# Second-order ground-state shift and photon exchange energy

A cavity mode in its vacuum state shifts the ground-state energy of the electrons coupled to it. The problems below derive this shift to second order in the coupling, rewrite it through the polarizability, identify it as an exchange energy for Kohn–Sham orbitals, and evaluate it for a model of the sodium atom.

## Conventions

- SI units are used. The nuclei are clamped, and one lossless mode of angular frequency $\omega_c>0$ is treated in the long-wavelength approximation.
- The mode has a coordinate $Q$ and a momentum $P$ with $[Q,P]=i\hbar$. Its coupling vector is $\boldsymbol\lambda=\mathbf e/\sqrt{\varepsilon_0V}$, with unit polarization vector $\mathbf e$ and effective mode volume $V$.
- The electric dipole operator is $\boldsymbol\mu$, and $D=\boldsymbol\lambda\cdot\boldsymbol\mu$. The square of $D$ is an energy.
- The cavity-free electronic Hamiltonian $H_0$ has eigenstates $|n\rangle$ with energies $E_0+\hbar\omega_{n0}$. Sums over $n$ include the continuum. The ground state is non-degenerate within its spin sector, so $\omega_{n0}>0$ for $n\neq0$.
- Matrix elements are $D_{n0}=\langle n|D|0\rangle$, and $\langle D^2\rangle$ is finite.

The Hamiltonian in the length gauge is

$$H=H_0+\tfrac12P^2+\tfrac12(\omega_cQ-D)^2 .$$

The shift $\Delta E$ is the ground-state energy of $H$ minus $E_0+\tfrac12\hbar\omega_c$, taken to order $\lambda^2$.

## Problem 1: the two contributions

Find every contribution to $\Delta E$ at order $\lambda^2$.

**Solution.** Expanding the square gives

$$H=H_0+\tfrac12(P^2+\omega_c^2Q^2)-\omega_cQD+\tfrac12D^2 .$$

The bilinear term is of order $\lambda$ and the self-energy term $\tfrac12D^2$ is of order $\lambda^2$. At order $\lambda^2$ the self-energy therefore enters in first-order perturbation theory and the bilinear term in second order. The first-order energy of the bilinear term vanishes because $\langle Q\rangle=0$ in the photon vacuum.

*Self-energy.* Inserting a complete set of electronic states between the two factors of $D$ gives

$$\Delta E_{\rm self}=\tfrac12\langle0|D^2|0\rangle=\tfrac12\sum_n|D_{n0}|^2 ,$$

where the sum includes $n=0$.

*Bilinear term.* Acting on the vacuum, $Q$ produces the one-photon state with amplitude $\sqrt{\hbar/2\omega_c}$. The intermediate state $|n\rangle$ with one photon lies $\hbar(\omega_{n0}+\omega_c)$ above the unperturbed ground state. Hence

$$\Delta E_{\rm bil}=-\sum_n\frac{\omega_c^2\,|D_{n0}|^2\,\hbar/(2\omega_c)}{\hbar(\omega_{n0}+\omega_c)}
=-\tfrac12\sum_n\frac{\omega_c}{\omega_{n0}+\omega_c}|D_{n0}|^2 .$$

The term $n=0$ belongs to this sum too: its intermediate state has unexcited electrons and one photon, so it differs from the unperturbed ground state.

## Problem 2: the shift, its sign and the permanent dipole

Add the contributions. Show that the result is non-negative and does not contain the permanent dipole $\langle0|\boldsymbol\mu|0\rangle$.

**Solution.** The two weights combine as

$$1-\frac{\omega_c}{\omega_{n0}+\omega_c}=\frac{\omega_{n0}}{\omega_{n0}+\omega_c},$$

so that

$$\boxed{\;\Delta E=\frac12\sum_{n\neq0}\frac{\omega_{n0}}{\omega_{n0}+\omega_c}\,|\boldsymbol\lambda\cdot\boldsymbol\mu_{0n}|^2\;}$$

The term $n=0$ has dropped out because $\omega_{00}=0$: the permanent dipole contributes $+\tfrac12D_{00}^2$ through the self-energy and $-\tfrac12D_{00}^2$ through the bilinear term. Every remaining term is non-negative, and $\Delta E$ is positive as soon as one transition from the ground state has $D_{n0}\neq0$.

The cancellation can also be read from the Hamiltonian. With $Q=Q'+D_{00}/\omega_c$,

$$\omega_cQ-D=\omega_cQ'-(D-D_{00}),$$

and $Q'$ obeys the same commutator with $P$ as $Q$ does. The static dipole displaces the mode, and the coupling that remains contains the fluctuation $D-D_{00}$. A constant dipole from the clamped nuclei drops out in the same way.

## Problem 3: the mean-field limit

In QED Hartree–Fock (QED-HF) the trial state is a product of a Slater determinant $\psi$ and a coherent photon state. Find the coupling energy of such a product and compare it with $\Delta E$ for $\omega_c\to0$ at fixed $\boldsymbol\lambda$.

**Solution.** Let the coherent state have $\langle Q\rangle=Q_0$ and $\langle P\rangle=0$. Its variances are those of the vacuum, $\hbar/(2\omega_c)$ for $Q$ and $\hbar\omega_c/2$ for $P$. In a product state $\langle QD\rangle=Q_0\langle D\rangle$, which gives

$$\Big\langle\tfrac12(\omega_cQ-D)^2\Big\rangle=\tfrac14\hbar\omega_c+\tfrac12\big(\omega_cQ_0-\langle D\rangle\big)^2+\tfrac12\big(\langle D^2\rangle-\langle D\rangle^2\big).$$

The kinetic term $\tfrac12\langle P^2\rangle$ supplies another $\tfrac14\hbar\omega_c$. The choice $Q_0=\langle D\rangle/\omega_c$ removes the middle term, and the coupling energy above the zero-point energy is

$$E_{\rm mf}=\tfrac12\big(\langle D^2\rangle-\langle D\rangle^2\big).$$

This is half the variance of $D$, and it does not depend on $\omega_c$. The derivation used the product form and not the determinant form, so it also holds with $|0\rangle$ as the electronic factor. Then

$$E_{\rm mf}=\tfrac12\sum_{n\neq0}|D_{n0}|^2,\qquad
\Delta E-E_{\rm mf}=-\tfrac12\sum_{n\neq0}\frac{\omega_c}{\omega_{n0}+\omega_c}|D_{n0}|^2\le0 .$$

The difference is the electron–photon correlation energy at order $\lambda^2$, relative to this product state. Each weight $\omega_{n0}/(\omega_{n0}+\omega_c)$ lies between 0 and 1 and tends to 1 for $\omega_c\to0$. Since $\sum_n|D_{n0}|^2$ is finite, the limit may be taken term by term, and

$$\lim_{\omega_c\to0}\Delta E=E_{\rm mf}.$$

When $|0\rangle$ is a determinant, as for a single electron, this limit is the QED-HF variance energy evaluated with that determinant.

## Problem 4: the polarizability form

The polarizability at imaginary frequency is

$$\boldsymbol\alpha(iu)=\frac2\hbar\sum_{n\neq0}\frac{\omega_{n0}\,\boldsymbol\mu_{0n}\boldsymbol\mu_{n0}}{\omega_{n0}^2+u^2}.$$

Write $\Delta E$ as an integral over $u$ that contains the electrons through $\boldsymbol\alpha(iu)$ alone.

**Solution.** For $a,b>0$ and $a\neq b$, partial fractions give

$$\frac{u^2}{(u^2+a^2)(u^2+b^2)}=\frac1{a^2-b^2}\left(\frac{a^2}{u^2+a^2}-\frac{b^2}{u^2+b^2}\right).$$

With $\int_0^\infty du\,a^2/(u^2+a^2)=\pi a/2$ it follows that

$$\int_0^\infty\frac{u^2\,du}{(u^2+a^2)(u^2+b^2)}=\frac\pi2\,\frac{a-b}{a^2-b^2}=\frac{\pi}{2(a+b)} .$$

Both sides are continuous at $a=b$, so the formula holds there as well. Setting $a=\omega_{n0}$ and $b=\omega_c$ turns the weight of Problem 2 into

$$\frac{\omega_{n0}}{\omega_{n0}+\omega_c}=\frac2\pi\int_0^\infty du\,\frac{\omega_{n0}}{\omega_{n0}^2+u^2}\,\frac{u^2}{u^2+\omega_c^2}.$$

Multiplying by $\tfrac12|D_{n0}|^2$ and summing over $n$ produces $\boldsymbol\lambda\cdot\boldsymbol\alpha(iu)\cdot\boldsymbol\lambda$ with a factor $\hbar/2$. The integrands are non-negative, so sum and integral may be exchanged:

$$\boxed{\;\Delta E=\frac{\hbar}{2\pi}\int_0^\infty du\;\boldsymbol\lambda\cdot\boldsymbol\alpha(iu)\cdot\boldsymbol\lambda\;\frac{u^2}{u^2+\omega_c^2}\;}$$

## Problem 5: Kohn–Sham orbitals and photon exchange

Let $v_s$ be the local potential whose non-interacting ground state is a non-degenerate determinant $\Phi$ with density $n(\mathbf r)$. Define $F_\lambda[n]$ as the minimum of

$$\Big\langle T+\tfrac12P^2+\tfrac12(\omega_cQ-D)^2\Big\rangle$$

over electron–photon states with density $n$, where $T$ is the electronic kinetic energy. The one-photon exchange functional $E_x^{\rm ph}[n]$ of quantum-electrodynamical density-functional theory (QEDFT) is the part of $F_\lambda[n]$ of order $\lambda^2$. It is of zeroth order in the Coulomb repulsion. Express it through the Kohn–Sham orbitals.

**Solution.** Assume that a potential $v_\lambda=v_s+\delta v$, smooth in $\lambda$, keeps the ground-state density at $n$ when the coupling is on. Reversing the signs of $\boldsymbol\lambda$, $Q$ and $P$ together leaves the Hamiltonian and the density unchanged, so $\delta v$ is even in $\lambda$ and starts at order $\lambda^2$.

Let $E_\lambda[v]$ be the ground-state energy of the coupled system without Coulomb repulsion in the potential $v$. Its first-order response to $\delta v$ is $\int\delta v\,n\,d^3r$, up to terms of order $\lambda^4$. Therefore

$$F_\lambda[n]=E_\lambda[v_\lambda]-\int v_\lambda n\,d^3r
=E_\lambda[v_s]-\int v_sn\,d^3r+O(\lambda^4).$$

The change of potential cancels at order $\lambda^2$. What remains at this order is the shift of Problem 2 for the Hamiltonian of non-interacting electrons in $v_s$.

The operator $D$ is a sum of one-electron operators $d$. It connects $\Phi$ to itself and to determinants in which one electron has moved from an occupied spin orbital $i$ to an unoccupied one $a$. For these determinants $|D_{n0}|=|d_{ai}|$ and $\omega_{n0}=\omega_{ai}=(\varepsilon_a-\varepsilon_i)/\hbar$, with orbital energies $\varepsilon$. Hence

$$\boxed{\;E_x^{\rm ph}[n]=\frac12\sum_{i}^{\rm occ}\sum_{a}^{\rm unocc}\frac{\omega_{ai}}{\omega_{ai}+\omega_c}\,|d_{ai}|^2\;}$$

No separate classical term of order $\lambda^2$ appears. By Problem 3 the mean-field energy $\tfrac12(\omega_cQ_0-\langle D\rangle)^2$ is zero at the equilibrium displacement.

## Problem 6: a check beyond second order

An electron of mass $m$ is bound harmonically with frequency $\omega_0$ along the polarization direction $z$. Find its ground-state shift to all orders in $\lambda$ and compare it with Problem 2.

**Solution.** Here $D=-e\lambda z$. With $x=\sqrt m\,z$ and $g=e\lambda/\sqrt m$, the potential energy along $z$ together with that of the mode is

$$\tfrac12\left[(\omega_0^2+g^2)x^2+2\omega_cg\,xQ+\omega_c^2Q^2\right].$$

The squared normal frequencies $\Omega_\pm^2$ are the eigenvalues of the matrix of this quadratic form. Trace and determinant give

$$\Omega_+^2+\Omega_-^2=\omega_0^2+\omega_c^2+g^2,\qquad \Omega_+\Omega_-=\omega_0\omega_c .$$

Thus $(\Omega_++\Omega_-)^2=(\omega_0+\omega_c)^2+g^2$, and the difference of zero-point energies is

$$\Delta E_{\rm osc}=\frac\hbar2\left[\sqrt{(\omega_0+\omega_c)^2+g^2}-(\omega_0+\omega_c)\right]
=\frac{\hbar g^2}{4(\omega_0+\omega_c)}-\frac{\hbar g^4}{16(\omega_0+\omega_c)^3}+\dots$$

For comparison, the oscillator ground state has one dipole transition, with $|z_{10}|^2=\hbar/(2m\omega_0)$ and hence $|D_{10}|^2=\hbar g^2/(2\omega_0)$. Problem 2 then gives

$$\Delta E=\frac12\,\frac{\hbar g^2}{2\omega_0}\,\frac{\omega_0}{\omega_0+\omega_c}=\frac{\hbar g^2}{4(\omega_0+\omega_c)},$$

which is the leading term of the full result.

## Problem 7: sodium with a saturated 3s–3p transition

Model the Na atom by one valence electron in a smooth local core potential, with 3s as its lowest level. The 3s–3p transition is taken to saturate the dipole sum rule. The transition energy $\hbar\omega_0=$ 2.1 eV and the mode volume $V=$ 100 nm³ are assumed parameters. Find the shift for a resonant cavity, and for cavities with $\hbar\omega_c=$ 0.1 eV and 10 eV at the same $V$.

**Solution.**

*Step 1: the transition dipole.* For a local potential, $[z,[H_0,z]]=\hbar^2/m$. Its ground-state expectation value is $2\sum_n\hbar\omega_{n0}|z_{n0}|^2$, which yields the Thomas–Reiche–Kuhn sum rule

$$\sum_n\omega_{n0}|z_{n0}|^2=\frac{\hbar}{2m}.$$

Light polarized along $z$ couples 3s to the 3p$_z$ state and to neither of the other two 3p states. Saturation therefore means

$$|z_{\rm 3p,3s}|^2=\frac{\hbar}{2m\omega_0}.$$

The model's transition matrix element is $|z_{\rm 3p,3s}|=$ 1.35 Å.

*Step 2: the polarizability.* Inserting this single transition into the definition of Problem 4 gives

$$\alpha_{zz}(iu)=\frac{e^2}{m(\omega_0^2+u^2)} .$$

*Step 3: the shift.* With $g^2=e^2/(m\varepsilon_0V)$, the integral of Problem 4 becomes

$$\Delta E=\frac{\hbar g^2}{2\pi}\int_0^\infty\frac{u^2\,du}{(\omega_0^2+u^2)(u^2+\omega_c^2)},$$

and therefore

$$\boxed{\;\Delta E=\frac{\hbar e^2}{4m\varepsilon_0V\,(\omega_0+\omega_c)}\;}$$

The coupling energy is $\hbar g=$ 0.117 eV. The mean-field value of Problem 3 is $E_{\rm mf}=\hbar g^2/(4\omega_0)=$ 1.64 meV, and $\Delta E/E_{\rm mf}=\omega_0/(\omega_0+\omega_c)$.

| Photon energy (eV) | Shift (meV) | Shift / mean-field value |
|---|---|---|
| 0.1 | 1.57 | 0.955 |
| 2.1 (resonant) | 0.821 | 0.500 |
| 10 | 0.285 | 0.174 |

At resonance the shift is half the mean-field value. Nothing diverges there, because the denominator contains the sum of the two frequencies and not their difference.

The shift $\Delta E$ is plotted against the photon energy $\hbar\omega_c$ on a logarithmic axis, with $\hbar\omega_0=$ 2.1 eV and $V=$ 100 nm³ held fixed. It starts close to the mean-field value at low photon energy, passes smoothly through the resonance and falls towards zero at high photon energy.

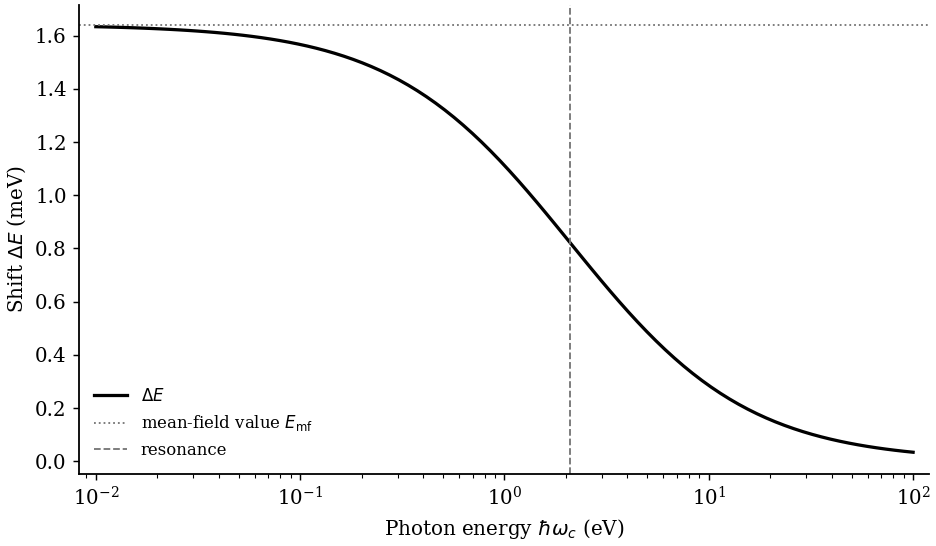

*Step 4: exchange energy.* The model has one electron and hence no Coulomb repulsion between valence electrons. Its core potential is its Kohn–Sham potential, so the resonant shift of 0.821 meV is also its one-photon exchange energy $E_x^{\rm ph}$.

*Step 5: higher orders.* For the oscillator of Problem 6 with the same $\omega_0$ and $g$ and the resonant $\omega_c=\omega_0$, the shift to all orders is smaller than the second-order value by the fraction 2.0 × 10⁻⁴. 